QUESTION

I am modelling plasma doping from a diborane-hydrogen plasma at 10 Pa, with the wafer 500 V below the plasma. Some dopant ions exchange charge with gas molecules on their way through the sheath, so they reach the wafer with less than the full energy. Take a sheath of width s whose field grows linearly from zero at the plasma edge, a mean free path l for charge exchange, and a range proportional to the impact energy. What depth profile does a given ion dose leave in the wafer, and how much of it sits at the full range?

ANSWER

Let P be the number of dopant atoms per unit area that arrive in ions, V the sheath voltage, and R0 the range at full energy eV. The ions leave the profile

C(x) = [P s / (2R0 l u)] · exp[−(s/l)(1 − u)],  u = √(1 − x/R0),  0 < x < R0,

plus a sharp sheet of areal density P exp(−s/l) at x = R0. The sheet comes from ions that crossed the whole sheath without an exchange. The fast neutrals made by the exchanges also carry dopant. P does not count them, and their profile is derived separately below.

1. Premises and conventions

Let y be the distance from the wafer, so the wafer is at y = 0 and the sheath edge at y = s. Depth x is measured into the wafer from its surface.

(a) The sheath is planar and static. The field points towards the wafer, and its magnitude F falls linearly from its largest value at y = 0 to zero at y = s.

(b) Dopant ions carry one elementary charge e > 0 and enter the sheath at rest. No ions are created by ionisation inside it.

(c) The one collision process in the model is charge exchange between a dopant ion and a dopant molecule at rest. The ion becomes a neutral and keeps its velocity. The molecule becomes the new ion and starts from rest. Both contain the same number of dopant atoms. For diborane this means B₂H₆⁺ meeting B₂H₆, with two boron atoms in each. Encounters with hydrogen are left out of the model.

(d) The probability of an exchange in a short path dy is dy/l, with l independent of position, energy and earlier exchanges.

(e) A particle that hits the wafer with energy E leaves its dopant atoms at depth x = R0 E/(eV). Straggle, reflection and sputtering are neglected.

Under (b) and (c), each exchange replaces one dopant ion by another. The number of ions is therefore the same at every plane in the sheath, and P is both the dose entering at the edge and the ion dose reaching the wafer.

2. Impact energy as a function of starting point

By (a), F(y) = F0 (1 − y/s). The voltage fixes F0:

V = ∫₀ˢ F dy = F0 s/2.

An ion that starts from rest at y, and has no further exchange, reaches the wafer with the work done by the field over that distance:

E(y) = e ∫₀ʸ F0 (1 − y′/s) dy′
     = (e F0 s/2) [1 − (1 − y/s)²]
     = eV [1 − (1 − y/s)²].

The energy rises from 0 for a start at the wafer to eV for a start at the sheath edge.

Premise (e) turns this into a depth:

x/R0 = 1 − (1 − y/s)².

Since 1 − y/s lies between 0 and 1, the positive root applies:

1 − y/s = √(1 − x/R0) = u, hence y = s(1 − u).

So u has a direct meaning: it is the distance of the last starting point from the sheath edge, in units of s.

3. Where the arriving ions started

An ion's final energy depends on its last start from rest, because every exchange resets the energy to zero. We therefore need the distribution of the last exchange.

Let S(y) be the probability that no exchange occurs over the final distance y. Adding a short path dy multiplies this probability by 1 − dy/l:

S(y + dy) = S(y)(1 − dy/l), so dS/dy = −S/l.

With S(0) = 1, the solution is S(y) = exp(−y/l).

The last exchange lies between y and y + dy if an exchange occurs there, with probability dy/l, and none follows, with probability exp(−y/l). These events are independent by (d), so

probability of a last exchange in dy = (1/l) exp(−y/l) dy,  0 < y < s.

The probability of no exchange in the whole sheath is exp(−s/l). The two parts add up to one:

∫₀ˢ (1/l) exp(−y/l) dy + exp(−s/l) = [1 − exp(−s/l)] + exp(−s/l) = 1.

4. From starting points to depths

The map from y to x is increasing, so the ions that start in dy stop in one layer dx:

C(x) dx = P (1/l) exp(−y/l) dy.

From x = R0(1 − u²) and y = s(1 − u),

dx/du = −2R0 u,  dy/du = −s,  dy/dx = s/(2R0 u).

Inserting this and y = s(1 − u) gives

C(x) = [P s/(2R0 l u)] exp[−(s/l)(1 − u)],

which is the stated profile. Ions without an exchange have E = eV and stop at x = R0, which gives the sheet P exp(−s/l).

5. The dose is finite although C diverges

As x approaches R0, u goes to zero and C grows without limit. The reason is the weak field near the sheath edge: starting points spread over a finite distance there give nearly equal impact energies. The dose down to depth x follows directly from section 3, since it consists of the ions that started closer than y = s(1 − u):

D(x) = ∫₀ˣ C dx′ = P {1 − exp[−(s/l)(1 − u)]}.

At x = R0, approached from below, this is P[1 − exp(−s/l)]. Adding the sheet restores P.

6. Shape of the profile

Write a = s/l, the mean number of exchanges per ion crossing. Then

ln C = constant − ln u − a(1 − u).

Differentiating with respect to u, and using du/dx = −1/(2R0 u),

d(ln C)/dx = (−1/u + a) · [−1/(2R0 u)] = (1/u − a)/(2R0 u).

For a ≤ 1 the slope is positive at every depth between 0 and R0. For a > 1 the profile first falls from its surface value

C(0) = P a/(2R0),

passes through a minimum at u = 1/a, and then rises towards R0. The minimum lies at

x_min = R0 (1 − 1/a²),  C_min = [P a²/(2R0)] exp(1 − a).

Relative depth x/R0 runs along the horizontal axis, and the curves give the ion concentration C in units of P/R0, without the sheet at R0, for a held at 1/2, 1, 2 and 4. For a = 1/2 and a = 1 the concentration rises with depth throughout. For a = 2 and a = 4 it first falls to a minimum, which lies closer to R0 for the larger a.

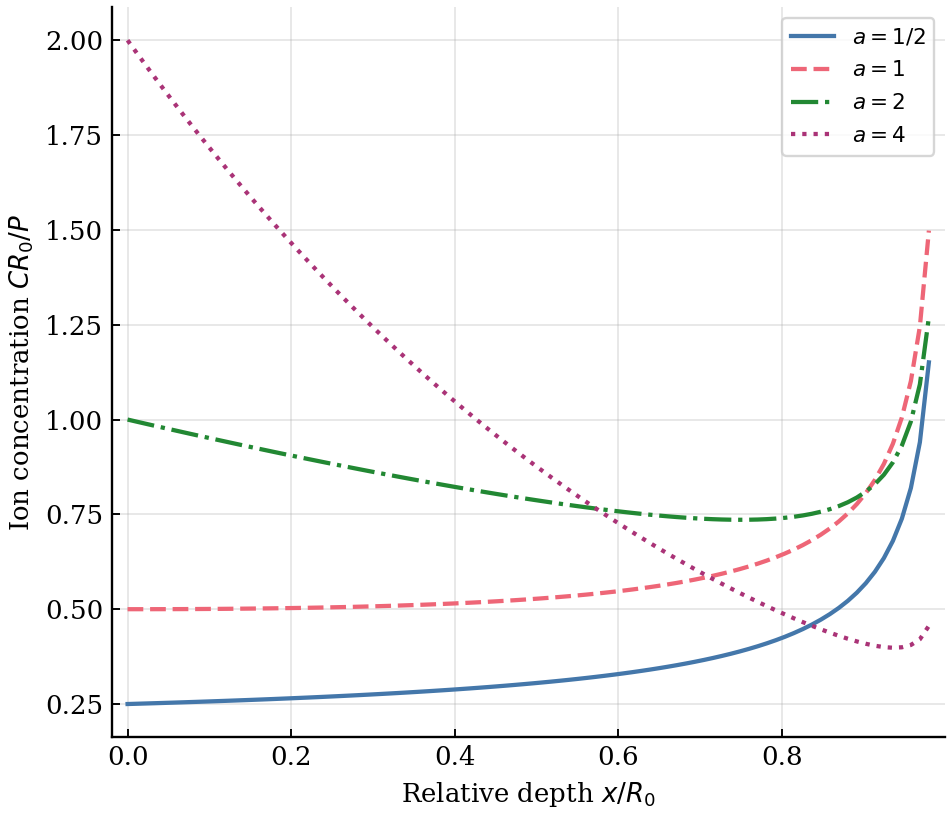

7. Mean depth of the ion dose

Let t = y/s, so that x/R0 = 2t − t². Including the sheet at R0,

⟨x⟩/R0 = ∫₀¹ (2t − t²) a exp(−at) dt + exp(−a).

Integrate by parts. The boundary term is −exp(−a), which cancels the contribution of the sheet:

⟨x⟩/R0 = 2 ∫₀¹ (1 − t) exp(−at) dt.

A second integration by parts gives

⟨x⟩ = 2R0 [1/a − (1 − exp(−a))/a²] = 2R0 [a − 1 + exp(−a)]/a².

8. The dopant carried by fast neutrals

For this part, add one premise: (f) a fast neutral flies to the wafer without another collision, and premise (e) applies to it as well.

Each ion crossing produces a neutrals on average, because the exchange probability per path dy is dy/l and the path is s. By (c) each neutral carries as many dopant atoms as an ion. The neutrals therefore deliver a dose aP, and the total dopant dose is

P_total = P(1 + s/l).

A dose controller that counts ions alone registers P and misses the second term.

The neutral profile follows from the same starting-point argument. Let w = 1 − y/s be the position of an exchange, measured from the sheath edge in units of s. Let v be the position where the ion involved had started. By section 2, the voltage between the edge and w is V w², so the neutral leaves with energy eV(w² − v²). It stops at the relative depth

q = x/R0 = w² − v².

There are two groups of neutrals.

First group: the ion came from the sheath edge, v = 0. It survives to w with probability exp(−aw) and exchanges in dw with probability a dw. Here w = √q and dw = dq/(2√q), so the number per ion crossing and per unit q is

a exp(−a√q)/(2√q).

Second group: the ion started at an earlier exchange, 0 < v < w. The number per ion crossing is a² exp[−a(w − v)] dv dw. Change variables from (w, v) to q and t = w − v, where t now denotes the distance flown by the ion in units of s. The determinant of the derivatives of (q, t) with respect to (w, v) is

(2w)(−1) − (−2v)(1) = −2(w − v) = −2t,

so dw dv = dq dt/(2t). The limits come from the sheath boundaries. Since w + v = q/t,

v ≥ 0 requires q/t − t ≥ 0, so t ≤ √q;
w ≤ 1 requires t² − 2t + q ≤ 0, so t ≥ 1 − √(1 − q) = 1 − u.

The other root of the quadratic, 1 + u, is no smaller than √q and sets no further limit. Adding the groups and using dq = dx/R0 gives

C_n(x) = [P a/(2R0)] { exp(−a√q)/√q + a J },

J = ∫ exp(−at)/t dt, taken from t = 1 − u to t = √q.

The total dopant concentration below the full range is C + C_n, with the ion sheet at R0 in addition.

Energy conservation gives a compact relation for the two groups together. At every exchange the kinetic energy leaves with the neutral and the new ion starts with none. By (f), the neutral takes that energy to the wafer. The field does work eV for each charge that crosses the sheath, so the ion and its neutrals together deliver eV. Depth is proportional to energy, hence the depths of the 1 + a particles per crossing add up, on average, to R0. The mean depth of all implanted dopant is

⟨x⟩_total = R0/(1 + s/l).

9. Numerical illustration

Take the stated pressure of 10 Pa and sheath voltage of 500 V. The remaining inputs are assumed model parameters:

gas temperature T = 300 K
diborane share of the gas molecules f = 25 %
exchange cross-section σ = 5 × 10⁻¹⁵ cm²
sheath width s = 6 mm
range at full energy R0 = 2 nm
ion dose P = 10¹⁴ dopant atoms per cm²

The ideal gas law gives the density of exchange partners:

n = f p/(k_B T) = 6.04 × 10¹⁴ cm⁻³.

The mean free path and the number of exchanges per crossing are

l = 1/(nσ) = 3.31 mm,
a = s/l = 1.81.

The unscattered fraction is exp(−a) = 0.164, so the sheet at R0 contains 1.64 × 10¹³ cm⁻². The other ions form the continuous profile:

x = 0: C = 4.53 × 10²⁰ cm⁻³
x = R0/4: C = 4.10 × 10²⁰ cm⁻³
x = R0/2: C = 3.77 × 10²⁰ cm⁻³
x = 3R0/4: C = 3.66 × 10²⁰ cm⁻³

Here a exceeds 1, so the profile has a minimum. It lies at x_min = 1.39 nm, where C_min = 3.64 × 10²⁰ cm⁻³. The mean depth of the ion dose, sheet included, is 1.19 nm.

The fast neutrals add a dose aP = 1.81 × 10¹⁴ cm⁻². At x = R0/2 their concentration is C_n = 4.93 × 10²⁰ cm⁻³. The total dopant dose is

P(1 + a) = 2.81 × 10¹⁴ cm⁻²,

and its mean depth is R0/(1 + a) = 0.712 nm. In this model, stopping the process when the ion count reaches a target dose would implant 2.81 times that target.